Dear colleague,

The slope of your flow-pattern count against etch removal gives the volume density of the defects, and their diameter drops out. One defect in one block of crystal is enough to show this.

**Premises and conventions**

I treat the grown-in defects of your vacancy-rich Czochralski silicon as spheres of diameter $D$. The depth $z$ of a sphere's centre is measured from the starting surface, positive into the wafer. The removal $h$ is the depth by which Secco etching has lowered the flat surface between the patterns on the counted face. I assume four things:

1. The flat surface stays plane and parallel to the starting surface, and a sphere is opened when this surface reaches it.
2. A sphere already cut by the starting surface begins its pattern as soon as etching begins.
3. Each opened sphere gives one flow pattern, which remains countable during all further etching.
4. Patterns do not merge.

$N_A$ is the expected number of patterns per area, and $N_V$ is the number of sphere centres per volume. Each pattern is assigned to the area that contains its sphere's centre.

**One defect in one block**

Before the wafer is cut, take a block of crystal with face area $A$ and length $L$ along the surface normal. It holds one sphere, whose centre is equally likely to lie at any depth. Hence

$$N_V=\frac{1}{AL}.$$

The cut that makes the starting surface passes through the block at a distance $b$ from its upper end, so $z$ runs from $-b$ to $L-b$. The block must contain every centre position that matters, which requires $b\ge D/2$ and $L-b\ge h+D/2$.

At removal $h$ the sphere has been opened if it reached the starting surface from either side, or if the etched surface has since arrived at its top. Its centre then lies in

$$-\frac D2<z<h+\frac D2 .$$

This interval has length $h+D$. The probability of a pattern is therefore

$$p(h)=\frac{h+D}{L},$$

and the expected count per area is

$$N_A(h)=\frac{p(h)}{A}=N_V\,(h+D).$$

The term $N_VD$ comes from spheres cut by the starting surface. Half of these have their centres on the side that was cut away, and the part left in the wafer still starts a pattern.

**Numbers for two removals**

Let the removals be $h_1=$ 10 µm and $h_2=$ 30 µm. The assumed model parameters are $D=$ 150 nm, $L=$ 50 µm, $b=$ 10 µm and $A=$ 0.1 mm². They give $N_V=$ 2.00 × 10⁵ cm⁻³. The sphere has five possible fates:

| Fate of the sphere | Probability | Value | Count at $h_1$ | Count at $h_2$ |
|---|---|---:|---:|---:|
| Lost with the cut-away part | $(b-D/2)/L$ | 0.1985 | 0 | 0 |
| Cut by the starting surface | $D/L$ | 0.0030 | 1 | 1 |
| Opened between $0$ and $h_1$ | $h_1/L$ | 0.2000 | 1 | 1 |
| Opened between $h_1$ and $h_2$ | $(h_2-h_1)/L$ | 0.4000 | 0 | 1 |
| Still buried at $h_2$ | $(L-b-h_2-D/2)/L$ | 0.1985 | 0 | 0 |

Adding the rows that count gives $N_A(h_1)=$ 203 cm⁻² and $N_A(h_2)=$ 603 cm⁻². The fourth row alone changes the count between the two removals, and its probability does not contain $D$. Thus

$$\frac{N_A(h_2)-N_A(h_1)}{h_2-h_1}=\frac{1}{AL}=N_V .$$

The two counts return 2.00 × 10⁵ cm⁻³, the density put into the model.

Dividing one count by its removal gives something else:

$$\frac{N_A(h)}{h}=N_V\left(1+\frac Dh\right).$$

At $h_1$ this exceeds $N_V$ by 1.5 %. The diameter sits in the intercept: extrapolation to $h=0$ gives $N_VD=$ 3 cm⁻², and intercept divided by slope is $D$.

Spheres with diameters of 75, 150 and 300 nm are compared by their expected counts $N_A(h)$ over the first micrometre of removal, all at $N_V=$ 2.00 × 10⁵ cm⁻³. The three lines are parallel: a larger diameter raises the intercept and leaves the slope unchanged.

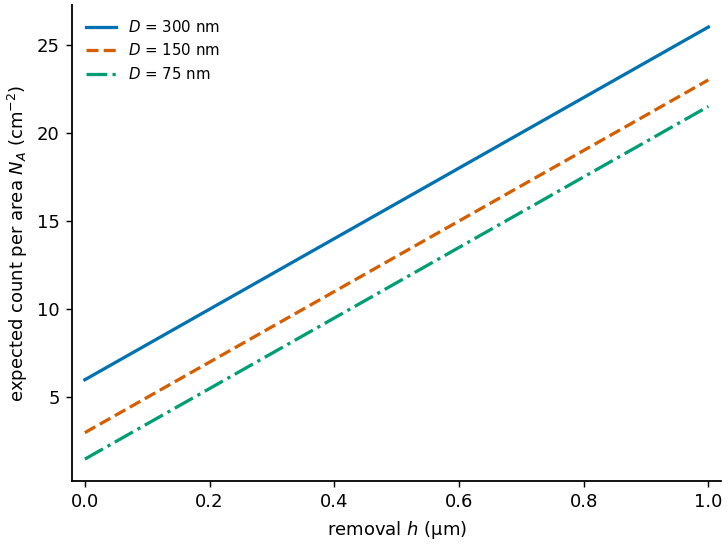

**Comparison with the general statement**

Now let the crystal hold any number of spheres, with a mean centre density $N_V$ that does not vary with depth. The expected number of opened spheres per area is

$$N_A(h)=\int_{-D/2}^{h+D/2}N_V\,dz=N_V\,(h+D).$$

This agrees with the single block term by term. Expected numbers add whether or not the positions are correlated, so the general mean does not require independent defects.

If the diameters differ, the formula holds for each size class with that class's density. Summing over classes gives

$$N_A(h)=N_V\,(h+\langle D\rangle),$$

where $\langle D\rangle$ is the mean diameter per defect in the volume. The slope is still $N_V$.

The scatter does depend on the arrangement. Fill a field of area $S$ with $M=S/A$ blocks, each with its own independently placed sphere, and count the same field at both removals. The number $K$ of new patterns is binomial, with probability $r=(h_2-h_1)/L$ per block. Its mean is $Mr$ and its variance is $Mr(1-r)$. The slope estimate $K/[S(h_2-h_1)]$ therefore has the relative standard deviation

$$\frac{\sigma}{N_V}=\sqrt{\frac{1-r}{Mr}} .$$

For $S=$ 1 cm² the mean number of new patterns is 400, and the relative standard deviation is 3.87 %. Now lengthen the blocks at fixed $N_V$ and $S$, with $A=1/(N_VL)$. The mean $Mr=N_VS(h_2-h_1)$ stays fixed while $r$ tends to zero. The result tends to $1/\sqrt{Mr}$, here 5 %, which is the value for independently placed defects in a long crystal. One defect per block thus reduces the scatter and leaves the mean slope unchanged.

**What persistence and separation do**

Suppose first that a pattern disappears once its sphere has been etched through. A countable sphere must then intersect the present surface, so $h-D/2<z<h+D/2$. The count is $N_VD$ at every removal, and its slope is zero. Persistence is what turns the count into a measure of the volume swept by the surface.

Next, let patterns persist but merge. Take two blocks side by side, each of face area $A$ and length $L$ and each with its own independently placed sphere, so that $N_V$ is unchanged. If both are open, let their patterns be counted as one with probability $q$, independent of depth and removal. One open sphere has probability $2p(1-p)$ and counts as 1. Two open spheres have probability $p^2$ and count as $2-q$ on average. The expected count in the pair of blocks is

$$2p(1-p)+(2-q)p^2=2p-qp^2 .$$

Dividing by the face area of the pair and taking the slope between the two removals gives the apparent density

$$N_V^{\rm app}=N_V\left[1-\frac q2\,(p_1+p_2)\right],$$

with $p_i=p(h_i)$. For an assumed $q=$ 0.1 the apparent density is 1.92 × 10⁵ cm⁻³, which is 4.03 % below $N_V$. Merging lowers the slope, and the deficit grows with either removal.

For your data, plot the cumulative count per area against the removal on the counted face and fit a straight line with a free intercept. Under the four premises and a density uniform in depth, the expected points lie on $N_V(h+\langle D\rangle)$, and the fitted slope estimates $N_V$ without a value for the diameter.